# Quantum discord of Bell-diagonal states and the Koashi–Winter relation

## Definitions

A qubit is a two-level system, such as a spin 1/2. Its basis states $|0\rangle$ and $|1\rangle$ are the eigenstates of $\sigma_3$ with eigenvalues $+1$ and $-1$. The Pauli matrices $\sigma_1,\sigma_2,\sigma_3$ belong to the axes $x,y,z$. They anticommute and obey $\sigma_1\sigma_2=i\sigma_3$ (and cyclic), $\mathrm{Tr}\,\sigma_i=0$ and $\mathrm{Tr}\,\sigma_i\sigma_j=2\delta_{ij}$. The identity is $\mathbf 1$. In a tensor product the first factor acts on system A and the second on system B. All systems have finite dimension.

A state is a density matrix $\rho$. Its entropy in bits is $S(\rho)=-\mathrm{Tr}\,\rho\log_2\rho$, with $0\log_2 0=0$. We write $S(AB)$ for the entropy of the pair and $S(A)$ for that of the reduced state $\rho_A=\mathrm{Tr}_B\,\rho$. The total correlation is the **mutual information**

$$I=S(A)+S(B)-S(AB). \tag{1}$$

A measurement on B is a set of positive operators $M_k$ that sum to the identity. Outcome $k$ occurs with probability $p_k$ and leaves A in the conditional state $\rho_{A|k}$, where

$$p_k\,\rho_{A|k}=\mathrm{Tr}_B\big[(\mathbf 1\otimes M_k)\,\rho\big]. \tag{2}$$

The **classical correlation** $J$ is the largest average drop in the entropy of A that a measurement on B can produce. The **discord** $D$ is the rest of the mutual information:

$$J(A|B)=S(A)-\min_{\{M_k\}}\sum_k p_k\,S(\rho_{A|k}),\qquad D(A|B)=I-J(A|B). \tag{3}$$

The system behind the bar is the measured one, and $J$ and $D$ without arguments refer to a measurement on B.

The **entanglement of formation** is

$$E_F(AB)=\min\sum_k p_k\,S\big(\mathrm{Tr}_B|\phi_k\rangle\langle\phi_k|\big), \tag{4}$$

where the minimum runs over all decompositions $\rho=\sum_k p_k|\phi_k\rangle\langle\phi_k|$ into normalised pure states. A pure state whose reduced state has zero entropy is a product state. Hence $E_F=0$ means that $\rho$ is a mixture of product states, that is, not entangled.

## Problem 1. The entropy of one qubit

A qubit has the state $\tfrac12(\mathbf 1+\mathbf r\cdot\boldsymbol\sigma)$, with a Bloch vector $\mathbf r$ of length $r\le 1$. Find its entropy and the behaviour at small $r$.

**Solution.** The matrix $\mathbf r\cdot\boldsymbol\sigma$ is traceless and its square is $r^2\mathbf 1$. The state therefore has the eigenvalues $(1\pm r)/2$, and its entropy is $1-f(r)$ with

$$f(r)=\frac{1+r}{2}\log_2(1+r)+\frac{1-r}{2}\log_2(1-r). \tag{5}$$

The derivative $f'(r)=\operatorname{artanh}(r)/\ln 2$ is positive for $0<r<1$, so $f$ rises from $f(0)=0$ to $f(1)=1$. Integrating the power series of artanh term by term gives

$$f(r)=\frac{1}{\ln 2}\sum_{n=1}^{\infty}\frac{r^{2n}}{2n(2n-1)}=\frac{r^2}{2\ln 2}\left(1+\frac{r^2}{6}+\frac{r^4}{15}+\dots\right).$$

Every coefficient in the bracket after the first is positive and at most 1/6. Comparison with a geometric series bounds the relative excess over the quadratic term for $0<r<1$:

$$0<\frac{f(r)}{r^2/(2\ln 2)}-1\le\frac{r^2}{6(1-r^2)}. \tag{6}$$

## Problem 2. Spectrum and mutual information

A Bell-diagonal state of two qubits is

$$\rho=\frac14\Big(\mathbf 1\otimes\mathbf 1+\sum_{i=1}^{3}c_i\,\sigma_i\otimes\sigma_i\Big), \tag{7}$$

where the real number $c_i=\mathrm{Tr}[\rho\,\sigma_i\otimes\sigma_i]$ is the correlation of the two spins along axis $i$. Find the eigenvalues and the mutual information. Evaluate them for the example $c_1=$ 0.6, $c_2=$ −0.4, $c_3=$ 0.3.

**Solution.** Define the Bell states $\Phi^\pm=(|00\rangle\pm|11\rangle)/\sqrt2$ and $\Psi^\pm=(|01\rangle\pm|10\rangle)/\sqrt2$. Applying $\sigma_i\otimes\sigma_i$ to Bell state number $j$ returns that state with a sign $s_{ji}$. The Bell states are thus eigenstates of $\rho$, with eigenvalues $\lambda_j=(1+\sum_i s_{ji}c_i)/4$:

| $j$ | State | $s_{j1}$ | $s_{j2}$ | $s_{j3}$ | $4\lambda_j$ |
|---|---|---|---|---|---|
| 1 | $\Phi^+$ | $+1$ | $-1$ | $+1$ | $1+c_1-c_2+c_3$ |
| 2 | $\Phi^-$ | $-1$ | $+1$ | $+1$ | $1-c_1+c_2+c_3$ |
| 3 | $\Psi^+$ | $+1$ | $+1$ | $-1$ | $1+c_1+c_2-c_3$ |
| 4 | $\Psi^-$ | $-1$ | $-1$ | $-1$ | $1-c_1-c_2-c_3$ |

Equation (7) describes a state when all four $\lambda_j$ are non-negative. Then $c_i=\sum_j\lambda_j s_{ji}$ is an average of signs, so $|c_i|\le1$.

The Pauli matrices are traceless, so both reduced states equal $\mathbf 1/2$ and $S(A)=S(B)=1$. With $S(AB)=-\sum_j\lambda_j\log_2\lambda_j$, equation (1) becomes

$$I=2+\sum_{j=1}^{4}\lambda_j\log_2\lambda_j. \tag{8}$$

The example has the eigenvalues 0.575, 0.0750, 0.225 and 0.125, which give $I=$ 0.401 bit.

## Problem 3. The best measurement and the discord

Carry out the minimisation in (3) for the state (7), over all measurements on B.

**Solution.** First reduce the set of measurements. By its spectral decomposition, each $M_k$ is a sum of positive operators of rank one, and these can be counted as separate outcomes. By (2), the conditional state of $M_k$ is the probability-weighted mean of the conditional states of its pieces. Entropy is concave: the entropy of a mean is at least the mean of the entropies. Splitting therefore cannot raise the average entropy, and rank-one measurements suffice. This argument holds for any state and any dimension.

A positive rank-one operator on a qubit has the form

$$M_k=w_k(\mathbf 1+\mathbf n_k\cdot\boldsymbol\sigma),$$

with $w_k>0$ and a unit vector $\mathbf n_k$. The trace of $\sum_k M_k=\mathbf 1$ gives $\sum_k w_k=1$. Since $\mathrm{Tr}\,M_k=2w_k$ and $\mathrm{Tr}\,M_k\sigma_i=2w_kn_{ki}$, equation (2) reads

$$p_k\,\rho_{A|k}=\frac{w_k}{2}\Big(\mathbf 1+\sum_i c_i\,n_{ki}\,\sigma_i\Big).$$

Thus $p_k=w_k$, and A is left with the Bloch vector $(c_1n_{k1},c_2n_{k2},c_3n_{k3})$. With $c=\max_i|c_i|$, its length $r_k$ obeys

$$r_k^2=\sum_i c_i^2n_{ki}^2\le c^2.$$

Because $f$ is increasing, the average entropy $\sum_k w_k[1-f(r_k)]$ is at least $1-f(c)$. This bound is reached by measuring the spin of B along the axis with the largest $|c_i|$: both outcomes then have $w_k=1/2$ and $r_k=c$. With $S(A)=1$ we obtain

$$J=f(c)=\frac{1-c}{2}\log_2(1-c)+\frac{1+c}{2}\log_2(1+c), \tag{9}$$

$$D=2+\sum_{j=1}^{4}\lambda_j\log_2\lambda_j-f(c). \tag{10}$$

The state (7) is unchanged when A and B are exchanged, so measuring A gives the same $J$ and $D$. In the example the best axis is $x$, with $J=$ 0.278 bit and $D=$ 0.123 bit.

## Problem 4. Weak correlations

Expand the discord for small $c_i$, and find how it scales when all three are proportional to one small parameter.

**Solution.** Write $\lambda_j=(1+u_j)/4$ with $u_j=\sum_i s_{ji}c_i$. In the table of Problem 2 each column of signs sums to zero, different columns are orthogonal, and the three signs in each row have the product $-1$. It follows that

$$\sum_j u_j=0,\qquad \sum_j u_j^2=4\sum_i c_i^2,\qquad \sum_j u_j^3=-24\,c_1c_2c_3.$$

Equation (8) becomes $I=\sum_j(1+u_j)\ln(1+u_j)/(4\ln2)$. For $|u|<1$ we have $(1+u)\ln(1+u)=u+u^2/2-u^3/6+O(u^4)$, so

$$I=\frac{c_1^2+c_2^2+c_3^2}{2\ln2}+\frac{c_1c_2c_3}{\ln2}+O(c^4).$$

Subtracting $J=c^2/(2\ln2)+O(c^4)$ removes the largest of the three squares. Call the two remaining coefficients $c_a$ and $c_b$. Then

$$D=\frac{c_a^2+c_b^2}{2\ln2}+\frac{c_1c_2c_3}{\ln2}+O(c^4). \tag{11}$$

Let $c_i=\epsilon\,b_i$ with fixed numbers $b_i$. If at least two $b_i$ are non-zero, the discord is proportional to $\epsilon^2$ in leading order. If $c_a=c_b=0$, the eigenvalues are $(1\pm c)/4$, each occurring twice. Equation (8) then gives $I=f(c)$, and the discord vanishes.

## Problem 5. The Koashi–Winter relation

Let $|\psi\rangle$ be a pure state of three systems A, B and C. Prove that

$$E_F(AB)+J(A|C)=S(A), \tag{12}$$

and use this to express $D(A|B)$ through an entanglement of formation.

**Solution.** The proof matches rank-one measurements on C with pure-state decompositions of $\rho_{AB}$. Start from the Schmidt decomposition between AB and C,

$$|\psi\rangle=\sum_j\sqrt{\lambda_j}\,|e_j\rangle_{AB}\,|j\rangle_C.$$

Here $\lambda_j$ are the non-zero eigenvalues of $\rho_{AB}$, $|e_j\rangle$ are its eigenvectors, and the $|j\rangle$ are orthonormal. States of C orthogonal to all $|j\rangle$ have zero probability, so we restrict C to the span of the $|j\rangle$.

*From a measurement to a decomposition.* Take $M_k=|m_k\rangle\langle m_k|$ on C, where the vectors $|m_k\rangle$ need not be normalised. Outcome $k$ leaves AB in the pure state $|\phi_k\rangle$ given by

$$\sqrt{p_k}\,|\phi_k\rangle=\langle m_k|\psi\rangle.$$

Since the $M_k$ sum to the identity, $\sum_k p_k|\phi_k\rangle\langle\phi_k|=\mathrm{Tr}_C|\psi\rangle\langle\psi|=\rho_{AB}$.

*From a decomposition to a measurement.* Take any decomposition with weights $p_k>0$. A vector $|v\rangle$ orthogonal to all $|e_j\rangle$ satisfies $\sum_k p_k|\langle v|\phi_k\rangle|^2=\langle v|\rho_{AB}|v\rangle=0$, so each $|\phi_k\rangle$ lies in the span of the $|e_j\rangle$. Define

$$\langle m_k|j\rangle=\sqrt{p_k/\lambda_j}\;\langle e_j|\phi_k\rangle.$$

Substitution gives $\langle m_k|\psi\rangle=\sqrt{p_k}\,|\phi_k\rangle$. These vectors form a measurement, because

$$\sum_k\langle l|m_k\rangle\langle m_k|j\rangle=\frac{\langle e_j|\rho_{AB}|e_l\rangle}{\sqrt{\lambda_j\lambda_l}}=\delta_{jl}.$$

*Comparing the minima.* In both directions the conditional state of A is $\mathrm{Tr}_B|\phi_k\rangle\langle\phi_k|$. By Problem 3, rank-one measurements suffice for $J(A|C)$. The minimum in (3), taken for a measurement on C, therefore runs over the same values as the minimum in (4). Hence $J(A|C)=S(A)-E_F(AB)$, which is (12).

Exchanging the names B and C gives $J(A|B)=S(A)-E_F(AC)$. Subtracting this from (1) yields

$$D(A|B)=E_F(AC)-\big[S(AB)-S(B)\big]. \tag{13}$$

The discord of a pair thus equals the entanglement of A with the purifying system C, less the conditional entropy $S(AB)-S(B)$.

## Problem 6. Purifying a Bell-diagonal state

Purify the state (7) with a four-level system C, taking the Bell states as the $|e_j\rangle$. Find $E_F(AC)$, $E_F(AB)$ and $J(A|C)$. For $\lambda_1\ge1/2$, construct a measurement on C that attains $J(A|C)$.

**Solution.** Equation (12) with B and C exchanged, together with (9) and $S(A)=1$, gives

$$E_F(AC)=1-f(c). \tag{14}$$

For $E_F(AB)$ we use Wootters' theorem, which holds for any state of two qubits. Form $\tilde\rho=(\sigma_2\otimes\sigma_2)\rho^*(\sigma_2\otimes\sigma_2)$, with the complex conjugate taken in the basis $|0\rangle,|1\rangle$. Let $\mu_1\ge\dots\ge\mu_4$ be the square roots of the eigenvalues of $\rho\tilde\rho$. The theorem states that $E_F=1-f(\sqrt{1-K^2})$, where $K=\max(0,\mu_1-\mu_2-\mu_3-\mu_4)$ is the concurrence.

The map from $\rho$ to $\tilde\rho$ reverses the sign of every Pauli matrix. They occur in pairs in (7), so $\tilde\rho=\rho$ and the $\mu_j$ are the $\lambda_j$ in decreasing order. Using $\sum_j\lambda_j=1$ and (12),

$$K=\max(0,\,2\lambda_{\max}-1),\qquad J(A|C)=1-E_F(AB)=f\big(\sqrt{1-K^2}\big). \tag{15}$$

The pair is entangled for $\lambda_{\max}>1/2$ and unentangled otherwise.

To construct the measurement, take the signs from row $k$ of the table in Problem 2 and set

$$\big(\langle m_k|1\rangle,\dots,\langle m_k|4\rangle\big)=\tfrac12\,(1,\;s_{k1},\;s_{k2},\;i\,s_{k3}).$$

These four vectors are orthonormal. Each outcome has probability 1/4 and leaves AB in the state $\sum_{a,b}W_{ab}|ab\rangle$, with

$$W=\frac1{\sqrt2}\begin{pmatrix}\sqrt{\lambda_1}+s_{k1}\sqrt{\lambda_2}&s_{k2}\sqrt{\lambda_3}+is_{k3}\sqrt{\lambda_4}\\ s_{k2}\sqrt{\lambda_3}-is_{k3}\sqrt{\lambda_4}&\sqrt{\lambda_1}-s_{k1}\sqrt{\lambda_2}\end{pmatrix}.$$

Its determinant is $(\lambda_1-\lambda_2-\lambda_3-\lambda_4)/2$, which equals $K/2$ for $\lambda_1\ge1/2$. The conditional state of A is $WW^\dagger$, with determinant $K^2/4$. A qubit state of Bloch length $r$ has determinant $(1-r^2)/4$, so $r=\sqrt{1-K^2}$ for every outcome. The entropy of A drops by $f(\sqrt{1-K^2})$, as (15) requires.

The example has $K=$ 0.150, $E_F(AB)=$ 0.0504 bit, $J(A|C)=$ 0.950 bit and $E_F(AC)=$ 0.722 bit.

## Problem 7. A ¹H–¹³C pair in nuclear magnetic resonance

Model a ¹H–¹³C pair, standing for a carbon–hydrogen unit in a dielectric film, as two spins 1/2 in a static field $B_0$ along $z$. Qubit A is the proton and qubit B the carbon nucleus, while C remains the name of the purifying system. The model Hamiltonian is

$$H=-\frac h2\big(\nu_A\,\sigma_3\otimes\mathbf 1+\nu_B\,\mathbf 1\otimes\sigma_3\big),$$

where $h$ is Planck's constant and the Larmor frequencies $\nu_A>\nu_B>0$ are proportional to $B_0$. The model has no spin–spin coupling in equilibrium, and it treats gates as ideal, instantaneous unitary operations.

The pair starts in equilibrium at temperature $T$. A Hadamard gate $(\sigma_1+\sigma_3)/\sqrt2$ acts on A, followed by a controlled-NOT gate that flips B when A is in $|1\rangle$. Find the discord before and after the gates.

**Solution.** With Boltzmann's constant $k_B$, the equilibrium state is proportional to $e^{-H/k_BT}$ and factorises:

$$\rho_{\rm th}=\frac{\mathbf 1+\epsilon_A\sigma_3}{2}\otimes\frac{\mathbf 1+\epsilon_B\sigma_3}{2},\qquad \epsilon_{A,B}=\tanh\frac{h\nu_{A,B}}{2k_BT}. \tag{16}$$

The polarisations obey $0<\epsilon_B<\epsilon_A<1$. For this product state $I=0$, and no measurement on B changes the state of A. Hence $J=D=0$ before the gates.

The Hadamard gate turns $\sigma_3\otimes\mathbf 1$ into $\sigma_1\otimes\mathbf 1$. The controlled-NOT gate turns that into $\sigma_1\otimes\sigma_1$, and it turns $\mathbf 1\otimes\sigma_3$ into $\sigma_3\otimes\sigma_3$. A unitary transformation preserves products, so $\sigma_3\otimes\sigma_3$ becomes $\sigma_1\sigma_3\otimes\sigma_1\sigma_3=-\sigma_2\otimes\sigma_2$. The prepared state is Bell-diagonal, with

$$(c_1,c_2,c_3)=(\epsilon_A,\;-\epsilon_A\epsilon_B,\;\epsilon_B). \tag{17}$$

The gates leave the eigenvalues unchanged. These are the four products $(1\pm\epsilon_A)(1\pm\epsilon_B)/4$, so $S(AB)=2-f(\epsilon_A)-f(\epsilon_B)$. The largest $|c_i|$ is $\epsilon_A$, and equations (8) to (10) give

$$I=f(\epsilon_A)+f(\epsilon_B),\qquad J=f(\epsilon_A),\qquad D=f(\epsilon_B). \tag{18}$$

The more polarised spin sets the classical correlation, and the less polarised spin sets the discord. For $h\nu_B\ll k_BT$ the leading term is

$$D\simeq\frac{\epsilon_B^2}{2\ln2}\simeq\frac{1}{8\ln2}\left(\frac{h\nu_B}{k_BT}\right)^2. \tag{19}$$

In this limit the discord scales as the square of the carbon polarisation, and therefore as $(B_0/T)^2$.

## Problem 8. Dephasing of the prepared pair

After the gates, let each spin dephase independently, with no relaxation of the level populations. In the frame rotating with the spins, the model applies to each spin the map

$$\rho\to\frac{1+g}{2}\,\rho+\frac{1-g}{2}\,\sigma_3\,\rho\,\sigma_3.$$

Here $\sigma_3$ acts on that spin, and $g=e^{-t/T_{2A}}$ for A and $g=e^{-t/T_{2B}}$ for B. Find $J(t)$ and $D(t)$.

**Solution.** The change to the rotating frame is a unitary operation on each spin separately. It preserves the entropies and maps the set of measurements onto itself, so it changes neither $J$ nor $D$.

The map multiplies $\sigma_1$ and $\sigma_2$ by $g$ and leaves $\sigma_3$ unchanged. Thus $c_1$ and $c_2$ acquire the factor $e^{-t/\tau}$, with $1/\tau=1/T_{2A}+1/T_{2B}$, while $c_3$ stays constant. The state keeps the form (17), with $\epsilon_A$ replaced by $\epsilon_Ae^{-t/\tau}$. The mutual information is $f(\epsilon_Ae^{-t/\tau})+f(\epsilon_B)$, and (9) assigns the larger term to $J$:

$$J(t)=f\big(\max(\epsilon_Ae^{-t/\tau},\epsilon_B)\big),\qquad D(t)=f\big(\min(\epsilon_Ae^{-t/\tau},\epsilon_B)\big). \tag{20}$$

The two arguments cross at

$$t^*=\tau\ln(\epsilon_A/\epsilon_B). \tag{21}$$

Before $t^*$ the discord is constant and the classical correlation decays. At $t^*$ the best measurement axis switches from $x$ to $z$. Afterwards the classical correlation is constant and the discord decays, as $e^{-2t/\tau}$ in leading order of the polarisation.

## Problem 9. Numbers for the model pair

Take the assumed model parameters $\nu_A=$ 500 MHz, $\nu_B=$ 125 MHz, $T_{2A}=$ 20 ms and $T_{2B}=$ 30 ms. All results below belong to this model.

(a) Below which temperature do the gates of Problem 7 produce entanglement?

(b) Evaluate the correlations directly after the gates at 300 K, 3 K, 0.03 K and 0.01 K.

(c) At 300 K, evaluate the terms of the Koashi–Winter relation and follow the discord in time.

**Solution.** (a) The largest eigenvalue is $(1+\epsilon_A)(1+\epsilon_B)/4$. By (15), entanglement requires

$$(1+\epsilon_A)(1+\epsilon_B)>2.$$

The left side falls monotonically from 4 to 1 as $T$ rises from zero to infinity, so there is one threshold. Solving with (16) gives 14.9 mK.

(b) Equations (15), (16) and (18) give the following values, with the correlations in bits.

| $T$ (K) | $\epsilon_A$ | $\epsilon_B$ | $J$ | $D$ | $E_F(AB)$ |
|---|---|---|---|---|---|
| 300 | 4.00 × 10⁻⁵ | 1.00 × 10⁻⁵ | 1.15 × 10⁻⁹ | 7.21 × 10⁻¹¹ | 0 |
| 3 | 0.00400 | 0.00100 | 1.15 × 10⁻⁵ | 7.21 × 10⁻⁷ | 0 |
| 0.03 | 0.380 | 0.0997 | 0.107 | 0.00718 | 0 |
| 0.01 | 0.834 | 0.291 | 0.587 | 0.0621 | 0.0708 |

Cooling from 300 K to 3 K multiplies the carbon polarisation by 100 and the discord by 1.00 × 10⁴, the square of that factor. By (6), the relative excess of $D$ over $\epsilon_B^2/(2\ln2)$ is at most 1.67 × 10⁻¹¹ at 300 K. At 0.01 K the excess is 0.0146, within its bound of 0.0155.

(c) At 300 K the pair has $E_F(AB)=0$. Equation (12) then gives $J(A|C)=1$ bit: a measurement on the purifying system can remove the whole entropy of the proton spin.

By (14), $E_F(AC)$ falls short of 1 bit by $f(\epsilon_A)=$ 1.15 × 10⁻⁹ bit. The conditional entropy $S(AB)-S(B)$ falls short of 1 bit by $I=$ 1.23 × 10⁻⁹ bit. Their difference in (13) is the discord, 7.21 × 10⁻¹¹ bit, in agreement with (18).

The assumed dephasing times give $\tau=$ 12 ms. By (20) and (21), the unentangled pair keeps its discord of 7.21 × 10⁻¹¹ bit until $t^*=$ 16.6 ms. At $t=$ 30 ms the discord has fallen to 7.77 × 10⁻¹² bit.

Compared with their sum $I$, which falls smoothly, the classical correlation $J$ and the discord $D$ each have a kink at $t^*$, as the plot of (20) at 300 K with $\tau=$ 12 ms shows. Before $t^*$ only $J$ decays, until it meets the constant discord at $f(\epsilon_B)=$ 7.21 × 10⁻¹¹ bit. Afterwards $J$ stays at this value and $D$ decays as $e^{-2t/\tau}$, a straight line on the logarithmic scale.

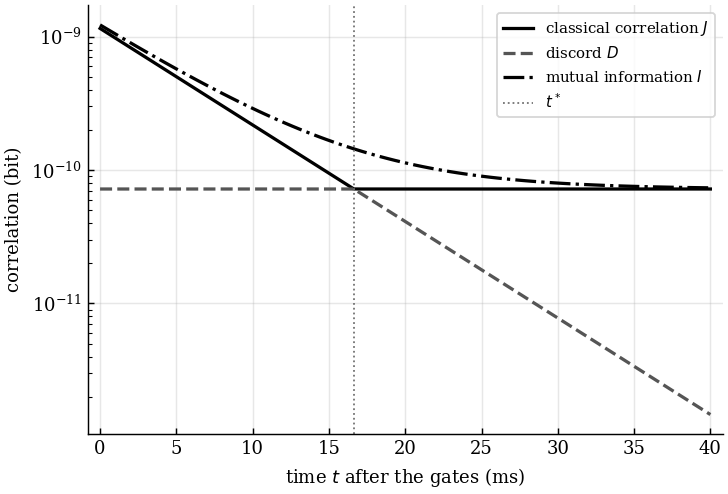

